# Interaction energy of the electron gas from the static structure factor

The Coulomb energy is a sum over pairs. Its expectation value is therefore fixed by the distribution of pair separations, or by the Fourier transform of that distribution, which the static structure factor supplies. These notes derive both forms in three and two dimensions and evaluate them for the ideal Fermi gas.

## 1. Premises and conventions

Write $e^2\equiv q_e^2/(4\pi\varepsilon_0)$, with $q_e$ the elementary charge, so that two electrons a distance $r$ apart have the energy $e^2/r$. With $m$ the electron mass, the Bohr radius is $a_0=\hbar^2/(me^2)$ and the Hartree energy is $E_h=e^2/a_0$.

**P1. System.** $N$ nonrelativistic electrons occupy a cube ($d=3$) or a square ($d=2$) of side $L$ and volume $\Omega=L^d$, with periodic boundary conditions. The density is $n=N/\Omega$. A rigid, uniform background of charge density $+q_en$ makes the system neutral.

**P2. Interaction.** All charges interact by the $1/r$ law, in $d=2$ as well as in $d=3$. To keep each term finite, $e^2/r$ is replaced by $e^2\exp(-\mu r)/r$. The limits are taken in this order: first $N,\Omega\to\infty$ at fixed $n$, then $\mu\to0$.

**P3. State.** Averages $\langle\dots\rangle$ refer to a normalised, translationally invariant state of the electrons, pure or mixed. It need not be an eigenstate of the Hamiltonian.

**P4. Thermodynamic limit.** The structure factor $S$ and the pair distribution function $g$, defined below, tend to bounded functions of $q=|\mathbf q|$ and $r=|\mathbf r|$ for which $\int_0^\infty dq\,|S-1|$ and $\int d^dr\,|g-1|$ are finite. Sums and integrals over the box tend to the corresponding integrals of these limiting functions.

The components of an allowed wave vector are integer multiples of $2\pi/L$. For a periodic function $F$,

$$F(\mathbf r)=\frac1\Omega\sum_{\mathbf q}F_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf r},\qquad F_{\mathbf q}=\int_\Omega d^dr\,F(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}.$$

Each wave vector occupies a cell of volume $(2\pi)^d/\Omega$, so in the limit

$$\frac1\Omega\sum_{\mathbf q}\;\longrightarrow\;\int\frac{d^dq}{(2\pi)^d}.\tag{1}$$

The density parameter $r_s$ is the radius, in units of $a_0$, of the sphere or disc that holds one electron on average: $\tfrac{4\pi}{3}(r_sa_0)^3n=1$ for $d=3$ and $\pi(r_sa_0)^2n=1$ for $d=2$.

The Hamiltonian is $H=T+V$, with $T$ the kinetic energy and $V$ the Coulomb energy of electrons and background together. The quantity sought is the **interaction energy per electron**,

$$u=\frac{\langle V\rangle}{N}.$$

## 2. The pair potential in Fourier space

Let $v(\mathbf r)$ be the screened potential of P2 summed over its periodic images. Integrating this sum over the box is the same as integrating a single term over all space. The Fourier coefficients of $v$ are therefore

$$v_q^\mu=\int d^dr\,\frac{e^2\exp(-\mu r)}{r}\,e^{-i\mathbf q\cdot\mathbf r}.$$

In three dimensions the angular integral of the plane wave is $4\pi\sin(qr)/(qr)$, and

$$v_q^\mu=\frac{4\pi e^2}{q}\int_0^\infty dr\,\exp(-\mu r)\sin qr=\frac{4\pi e^2}{q^2+\mu^2}.$$

In two dimensions the angular integral is $2\pi J_0(qr)$, with $J_0$ the Bessel function. Its Laplace transform gives

$$v_q^\mu=2\pi e^2\int_0^\infty dr\,\exp(-\mu r)\,J_0(qr)=\frac{2\pi e^2}{\sqrt{q^2+\mu^2}}.$$

For $q\ne0$ these coefficients increase, as $\mu\to0$, to

$$v_q=\frac{4\pi e^2}{q^2}\quad(d=3),\qquad v_q=\frac{2\pi e^2}{q}\quad(d=2).\tag{2}$$

The coefficient at $q=0$, namely $v_0^\mu=\int_\Omega d^dr\,v(\mathbf r)$, diverges as $\mu\to0$ and has to be treated separately.

## 3. The background cancels the zero-wave-vector term

Split $V=V_{ee}+V_{eb}+V_{bb}$ into electron–electron, electron–background and background–background parts. An electron is not paired with itself or with its own images, and each pair counts once:

$$V_{ee}=\frac12\sum_{i\ne j}v(\mathbf r_i-\mathbf r_j)=\frac1{2\Omega}\sum_{\mathbf q}v_q^\mu\sum_{i\ne j}e^{i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}.$$

Because the background is uniform, the other two parts do not depend on the electron positions:

$$V_{eb}=-n\sum_i\int_\Omega d^dr\,v(\mathbf r_i-\mathbf r)=-\frac{N^2v_0^\mu}{\Omega},$$

$$V_{bb}=\frac{n^2}{2}\int_\Omega d^dr\int_\Omega d^dr'\,v(\mathbf r-\mathbf r')=\frac{N^2v_0^\mu}{2\Omega}.\tag{3}$$

The $\mathbf q=0$ term of $V_{ee}$ contains $N(N-1)$ ordered pairs. The three contributions proportional to $v_0^\mu$ add up to

$$\frac{v_0^\mu}{\Omega}\left[\frac{N(N-1)}2-N^2+\frac{N^2}2\right]=-\frac{Nv_0^\mu}{2\Omega}.$$

The terms of order $N^2$ have cancelled, which leaves

$$V=-\frac{Nv_0^\mu}{2\Omega}+\frac1{2\Omega}\sum_{\mathbf q\ne0}v_q^\mu\sum_{i\ne j}e^{i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}.\tag{4}$$

Per electron the first term is $-v_0^\mu/(2\Omega)$. It vanishes as $\Omega\to\infty$ at fixed $\mu$, the order of limits laid down in P2.

## 4. The energy in terms of the structure factor

The density operator $\rho(\mathbf r)=\sum_j\delta(\mathbf r-\mathbf r_j)$ has the Fourier components

$$\rho_{\mathbf q}=\sum_je^{-i\mathbf q\cdot\mathbf r_j},\qquad\rho_{\mathbf q}^\dagger=\rho_{-\mathbf q}.$$

Position operators commute with one another. In the product $\rho_{\mathbf q}^\dagger\rho_{\mathbf q}$ each of the $N$ terms with $i=j$ equals 1, so

$$\rho_{\mathbf q}^\dagger\rho_{\mathbf q}=N+\sum_{i\ne j}e^{i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}.\tag{5}$$

Define the **static structure factor** by

$$S(\mathbf q)=\frac1N\left\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\right\rangle,\qquad\mathbf q\ne0.\tag{6}$$

A translation of all electrons by $\mathbf a$ multiplies $\rho_{\mathbf q}$ by $e^{-i\mathbf q\cdot\mathbf a}$ and, by P3, leaves averages unchanged. Hence $\langle\rho_{\mathbf q}\rangle=0$ for $\mathbf q\neq 0$. Thus $S$ is the mean square density fluctuation per electron at wave vector $\mathbf q$, and $S\ge0$.

Insert (5) into (4), take the average and divide by $N$:

$$u=-\frac{v_0^\mu}{2\Omega}+\frac1{2\Omega}\sum_{\mathbf q\ne0}v_q^\mu\,[S(\mathbf q)-1].\tag{7}$$

The $-1$ in the bracket removes the terms $i=j$, that is, the interaction of each electron with itself.

Now take the limits. As $\Omega\to\infty$, the first term drops out and the sum becomes an integral by (1) and P4. Next, $v_q^\mu\le v_q$, and by (2) the product $q^{d-1}v_q$ is a constant. The radial integrand is thus bounded by a constant times $|S-1|$, which is integrable by P4. The dominated convergence theorem allows $\mu\to0$ under the integral:

$$\boxed{\,u=\frac12\int\frac{d^dq}{(2\pi)^d}\,v_q\,[S(q)-1]\,}\tag{8}$$

Since $S$ is isotropic, the angles can be integrated out. For $d=3$ the volume element is $4\pi q^2dq$, and

$$\frac12\cdot\frac{4\pi q^2}{(2\pi)^3}\cdot\frac{4\pi e^2}{q^2}=\frac{e^2}{\pi}.$$

For $d=2$ it is $2\pi q\,dq$, and

$$\frac12\cdot\frac{2\pi q}{(2\pi)^2}\cdot\frac{2\pi e^2}{q}=\frac{e^2}{2}.$$

Therefore

$$u=\frac{e^2}{\pi}\int_0^\infty dq\,[S(q)-1]\qquad(d=3),\tag{9}$$

$$u=\frac{e^2}{2}\int_0^\infty dq\,[S(q)-1]\qquad(d=2).\tag{10}$$

In both dimensions the volume element cancels the $q$ dependence of the potential. The energy is proportional to the signed area between $S(q)$ and the line $S=1$. Wave numbers at which $S<1$ lower it, and those at which $S>1$ raise it.

No expansion in the interaction was made. Equations (8)–(10) hold at any density, temperature and spin polarisation for which P1–P4 hold.

## 5. The same energy in real space

Define the spin-summed **pair distribution function** by

$$n\,g(\mathbf r)=\frac1N\Big\langle\sum_{i\ne j}\delta(\mathbf r-\mathbf r_i+\mathbf r_j)\Big\rangle,\tag{11}$$

with a periodic delta function. Then $n\,g(\mathbf r)$ is the mean density of the other electrons at displacement $\mathbf r$ from a given one. Its departure from the mean density, $n[g(\mathbf r)-1]$, is called the exchange–correlation hole.

Multiply (11) by $v(\mathbf r)/2$ and integrate over the box. The delta functions rebuild the pair sum:

$$\frac{\langle V_{ee}\rangle}{N}=\frac n2\int_\Omega d^dr\,v(\mathbf r)\,g(\mathbf r).$$

The background terms of Section 3 give

$$\frac{V_{eb}+V_{bb}}N=-\frac{n\,v_0^\mu}{2}=-\frac n2\int_\Omega d^dr\,v(\mathbf r).$$

Their sum is

$$u=\frac n2\int_\Omega d^dr\,v(\mathbf r)\,[g(\mathbf r)-1].\tag{12}$$

By P4, $g$ is bounded and $g-1$ is absolutely integrable. As $1/r$ is integrable at the origin for $d=2$ and $d=3$, dominated convergence applies again, and the limits of P2 give

$$\boxed{\,u=\frac n2\int d^dr\,\frac{e^2}{r}\,[g(r)-1]\,}\tag{13}$$

So $u$ is half the Coulomb energy of an electron with its hole. The factor 1/2 shares each pair energy between the two partners.

**Link between the two forms.** Take the Fourier coefficient of (11) at $\mathbf q\ne0$ and use (5) and (6). A constant has no Fourier component at such $\mathbf q$, so $g$ may be replaced by $g-1$:

$$S(\mathbf q)-1=n\int_\Omega d^dr\,[g(\mathbf r)-1]\,e^{-i\mathbf q\cdot\mathbf r}.\tag{14}$$

At $\mathbf q=0$, (11) integrates to $N-1$, while $n\Omega=N$. This gives the sum rule

$$n\int_\Omega d^dr\,[g(\mathbf r)-1]=-1.\tag{15}$$

Insert the Fourier series of $v$ into (12). By (14) the terms with $\mathbf q\ne0$ give the sum in (7), and by (15) the term with $\mathbf q=0$ gives $-v_0^\mu/(2\Omega)$. The two forms thus agree term by term in the finite box.

In the infinite system (14) and its inverse read

$$S(q)-1=n\int d^dr\,[g(r)-1]\,e^{-i\mathbf q\cdot\mathbf r},\qquad n[g(r)-1]=\int\frac{d^dq}{(2\pi)^d}\,[S(q)-1]\,e^{i\mathbf q\cdot\mathbf r}.\tag{16}$$

Letting $q\to0$ in the first of these shows that the limiting hole lacks $1-S(0^+)$ electrons. It lacks one whole electron if $S(0^+)=0$.

## 6. Structure factor of the ideal Fermi gas

Take the state $\Phi_0$: the determinant in which every plane wave with $k\le k_F$ is occupied for both spins. It is the unpolarised ground state of $T$ for a closed-shell value of $N$. Let $\theta_{\mathbf k}$ be 1 for $k\le k_F$ and 0 otherwise. From $N=2\sum_{\mathbf k}\theta_{\mathbf k}$ and (1),

$$n=\frac{k_F^3}{3\pi^2}\quad(d=3),\qquad n=\frac{k_F^2}{2\pi}\quad(d=2).\tag{17}$$

The factor $e^{-i\mathbf q\cdot\mathbf r}$ turns the plane wave $\mathbf k$ into $\mathbf k-\mathbf q$ and leaves the spin $\sigma$ unchanged. In terms of fermion creation and annihilation operators,

$$\rho_{\mathbf q}=\sum_{\mathbf k\sigma}c^\dagger_{\mathbf k-\mathbf q,\sigma}\,c_{\mathbf k\sigma}.$$

Let this act on $\Phi_0$, with $\mathbf q\ne0$. A term with $\mathbf k$ occupied and $\mathbf k-\mathbf q$ empty produces a normalised determinant with one particle–hole pair. Every other term gives zero. Different $(\mathbf k,\sigma)$ produce orthogonal determinants, so the squared norm of $\rho_{\mathbf q}\Phi_0$ is the number of allowed transitions. By (6) this squared norm is $NS_0$:

$$S_0(\mathbf q)=\frac2N\sum_{\mathbf k}\theta_{\mathbf k}\,(1-\theta_{\mathbf k-\mathbf q})=1-\frac2N\sum_{\mathbf k}\theta_{\mathbf k}\,\theta_{\mathbf k-\mathbf q}.$$

In the limit,

$$S_0(q)-1=-\frac2n\int\frac{d^dk}{(2\pi)^d}\,\theta_{\mathbf k}\,\theta_{\mathbf k-\mathbf q}=-\frac{A(q)}{A(0)}.\tag{18}$$

Here $A(q)$ is the volume common to two Fermi spheres, or the area common to two Fermi discs, with centres a distance $q$ apart. The subtracted term counts the transitions blocked by an electron of the same spin.

Put $x=q/(2k_F)$. For $x\ge1$ there is no overlap, and $S_0=1$. For $x<1$ the overlap consists of two equal caps, cut off at a distance $q/2$ from each centre.

**Three dimensions.** A slice at distance $z$ from the centre is a disc of area $\pi(k_F^2-z^2)$, so

$$A(q)=2\int_{q/2}^{k_F}dz\,\pi(k_F^2-z^2)=\frac{4\pi k_F^3}{3}\left(1-\frac32x+\frac12x^3\right).$$

Division by $A(0)=4\pi k_F^3/3$ gives

$$S_0(q)=\frac32x-\frac12x^3=\frac{3q}{4k_F}-\frac{q^3}{16k_F^3}\qquad(q<2k_F).\tag{19}$$

**Two dimensions.** A slice is a chord of length $2\sqrt{k_F^2-z^2}$, so

$$A(q)=4\int_{q/2}^{k_F}dz\,\sqrt{k_F^2-z^2}=2k_F^2\left(\arccos x-x\sqrt{1-x^2}\right).$$

With $A(0)=\pi k_F^2$ and $\arccos x=\pi/2-\arcsin x$,

$$S_0(q)=\frac2\pi\left(\arcsin x+x\sqrt{1-x^2}\right)\qquad(q<2k_F).\tag{20}$$

Both functions rise from $S_0(0^+)=0$ to $S_0(2k_F)=1$. In both dimensions, therefore, the hole lacks one electron and the energy is negative.

Which wave numbers supply this energy? The plot shows (19) and (20) against $q/k_F$, a form in which they do not depend on the density; by (9) and (10), the magnitude of the energy is proportional to the area between each curve and the line $S=1$. In both dimensions the gap is widest at $q\to0$ and closes at $q=2k_F$, so long wavelengths contribute most and wave numbers above $2k_F$ contribute nothing.

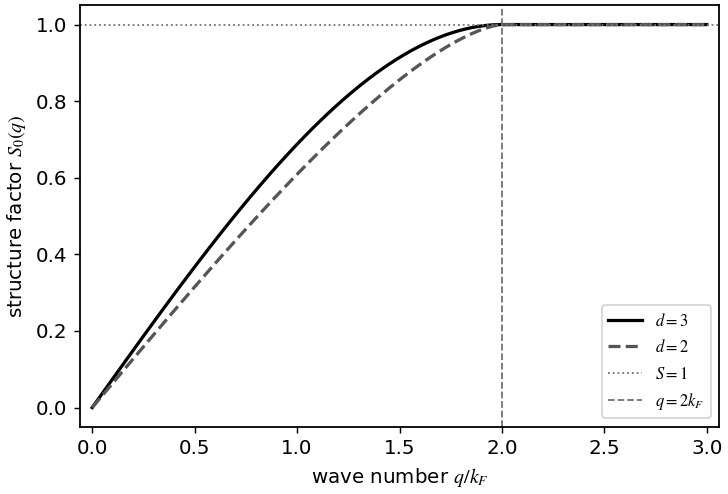

## 7. The exchange energy

The value $u_0=\langle\Phi_0|V|\Phi_0\rangle/N$ is called the exchange energy per electron. Since $\Phi_0$ is a nondegenerate eigenstate of $T$, it is the first-order energy shift per electron when $V$ is treated as a perturbation.

**Three dimensions.** Insert (19) into (9), with $dq=2k_F\,dx$. The integrand vanishes beyond $x=1$:

$$u_0=\frac{2e^2k_F}{\pi}\int_0^1dx\left(\frac32x-\frac12x^3-1\right)=\frac{2e^2k_F}{\pi}\left(\frac34-\frac18-1\right).$$

The bracket equals $-3/8$, so

$$\boxed{\,u_0=-\frac{3e^2k_F}{4\pi}\qquad(d=3)\,}\tag{21}$$

Stopping the integral at $q=2k_Fx\le2k_F$ gives the part contributed by the wave numbers below $q$:

$$u_0^{<}(q)=u_0\left(\frac83x-2x^2+\frac13x^4\right).\tag{22}$$

From (17) and the definition of $r_s$, $k_F=(9\pi/4)^{1/3}/(r_sa_0)$. Hence

$$u_0=-C_3\,\frac{E_h}{r_s},\qquad C_3=\frac3{4\pi}\left(\frac{9\pi}4\right)^{1/3},\tag{23}$$

with $C_3$ = 0.4582.

**Two dimensions.** Insert (20) into (10), and use $\int_0^1\arcsin x\,dx=\pi/2-1$ and $\int_0^1x\sqrt{1-x^2}\,dx=1/3$:

$$u_0=e^2k_F\left[\frac2\pi\left(\frac\pi2-1+\frac13\right)-1\right]=-\frac{4e^2k_F}{3\pi}\qquad(d=2).\tag{24}$$

Here $k_F=\sqrt2/(r_sa_0)$, so $u_0=-C_2E_h/r_s$ with $C_2=4\sqrt2/(3\pi)$ = 0.6002.

## 8. The exchange hole in three dimensions

Equation (13) gives a second route to (21). Insert (18) into the second equation of (16) and change the variable from $\mathbf q$ to $\mathbf k'=\mathbf k-\mathbf q$. The double integral factorises:

$$n[g_0(r)-1]=-\frac2n\left|\int\frac{d^3k}{(2\pi)^3}\,\theta_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r}\right|^2.$$

Put $y=k_Fr$ and introduce the spherical Bessel functions $j_0(y)=\sin y/y$ and $j_1(y)=(\sin y-y\cos y)/y^2$. With (17), the inner integral is

$$\frac1{2\pi^2r}\int_0^{k_F}dk\,k\sin kr=\frac{\sin y-y\cos y}{2\pi^2r^3}=\frac n2\cdot\frac{3j_1(y)}{y}.$$

Therefore

$$g_0(r)=1-\frac92\left[\frac{j_1(y)}{y}\right]^2.\tag{25}$$

As $y\to0$, $j_1/y\to1/3$ and $g_0\to1/2$. At large $r$, $|g_0-1|$ is bounded by a constant times $r^{-4}$, so the integrability required in P4 holds.

**Energy within a radius $R$.** With $Y=k_FR$, the part of (13) from $r<R$ is

$$\frac n2\int_0^Rdr\,4\pi r^2\,\frac{e^2}{r}\,(g_0-1)=-\frac{3e^2k_F}{\pi}\int_0^Ydy\,\frac{j_1^2}{y}.$$

The derivatives $j_0'=-j_1$ and $j_1'=j_0-2j_1/y$ combine to

$$\frac{d}{dy}\left(j_0^2+j_1^2\right)=-\frac{4j_1^2}{y}.\tag{26}$$

Since $j_0(0)=1$ and $j_1(0)=0$, the energy from $r<R$ equals $-\dfrac{3e^2k_F}{4\pi}\,w(Y)$, where

$$w(Y)=1-j_0^2(Y)-j_1^2(Y).\tag{27}$$

As $Y\to\infty$, $w\to1$, and (21) is recovered. Thus $w$ is the share of $u_0$ that arises within $R$.

**Electrons missing within $R$.** From (25) and (17), their number is

$$Q(Y)=-n\int_0^Rdr\,4\pi r^2\,(g_0-1)=\frac6\pi\int_0^Ydy\,j_1^2.$$

Equation (26) implies $\frac{d}{dy}[y(j_0^2+j_1^2)]=j_0^2-3j_1^2$. Integration by parts gives $\int_0^Yj_0^2\,dy=\mathrm{Si}(2Y)-Yj_0^2(Y)$, where $\mathrm{Si}(z)=\int_0^z ds\,\sin s/s$. Together these yield

$$Q(Y)=\frac2\pi\left\{\mathrm{Si}(2Y)-Y\left[2j_0^2(Y)+j_1^2(Y)\right]\right\}.\tag{28}$$

Because $\mathrm{Si}(\infty)=\pi/2$, $Q\to1$, in agreement with $S_0(0^+)=0$.

The function $-n(g_0-1)$ is thus a non-negative distribution of unit weight. Let $1/r_h$ be the mean of $1/r$ over it. Then (13) and (21) give

$$u_0=-\frac{e^2}{2r_h},\qquad r_h=\frac{2\pi}{3k_F}.\tag{29}$$

## 9. A bound on the interacting ground state

Let $t_0$ be the kinetic energy per electron of $\Phi_0$. Averaging $\hbar^2k^2/(2m)$ over the Fermi sphere gives, for $d=3$,

$$t_0=\frac3{k_F^3}\int_0^{k_F}dk\,k^2\,\frac{\hbar^2k^2}{2m}=\frac35\,\frac{\hbar^2k_F^2}{2m}.\tag{30}$$

Let $t_{\rm gs}$ and $u_{\rm gs}$ be the kinetic and interaction energies per electron in the ground state of $H$, for the same $N$ and $\Omega$. Apply the variational principle twice. With $\Phi_0$ as trial state for $H$,

$$t_{\rm gs}+u_{\rm gs}\le t_0+u_0.\tag{31}$$

With the ground state of $H$ as trial state for $T$, whose minimum is attained by $\Phi_0$, one has $t_{\rm gs}\ge t_0$. Hence

$$u_{\rm gs}\le u_0-(t_{\rm gs}-t_0)\le u_0.\tag{32}$$

The ideal-gas structure factor therefore gives an upper bound on the ground-state interaction energy. If the ground state satisfies P3 and P4, then by (9) or (10) its structure factor obeys

$$\int_0^\infty dq\,[S_{\rm gs}(q)-S_0(q)]\le0.$$

## 10. Numerical illustration: the electron-gas model of lithium

Model the conduction electrons of lithium as the unpolarised three-dimensional gas of P1, with the given density parameter $r_s$ = 3.25 and the ideal structure factor (19). The numbers below belong to this model.

**Scales.** The radius per electron is $r_sa_0$ = 1.72 Å, so the density is $n$ = 4.69 × 10²² cm⁻³. Equation (17) gives $k_F$ = 1.116 Å⁻¹. The coupling constant is $e^2$ = 14.40 eV Å.

**Wave-number integral.** Equations (19) and (22) give the structure factor and the energy accumulated up to $q$:

| $q/k_F$ | $q$ (Å⁻¹) | $S_0(q)$ | $u_0^{<}(q)$ (eV) |
|---|---|---|---|
| 1/2 | 0.558 | 0.367 | −2.08 |
| 1 | 1.12 | 0.688 | −3.28 |
| 3/2 | 1.67 | 0.914 | −3.76 |
| 2 | 2.23 | 1 | −3.84 |

Wave numbers below $k_F$ supply 85.4 % of the energy, and those above $2k_F$ supply none. The whole area is $\int_0^\infty(S_0-1)\,dq=-3k_F/4$ = −0.837 Å⁻¹. Multiplication by $e^2/\pi$, as (9) prescribes, gives

$u_0$ = −3.84 eV per electron, or −0.141 $E_h$.

**Real-space reading.** By (29) this is half the energy of an electron and a unit positive charge at the distance $r_h$ = 1.88 Å. At $R=r_sa_0$, where $Y=(9\pi/4)^{1/3}$ = 1.92, equations (28) and (27) place 32.2 % of the hole and 57.3 % of the energy inside the sphere. The energy share is the larger because (13) weights the hole by $1/r$.

**Bounds.** Equation (30) gives $t_0$ = 2.85 eV, so the energy per electron of $\Phi_0$ is $t_0+u_0$ = −0.99 eV. By (31), the ground-state energy per electron of the interacting gas at this density lies at or below that value. By (32), its interaction energy per electron lies at or below −3.84 eV.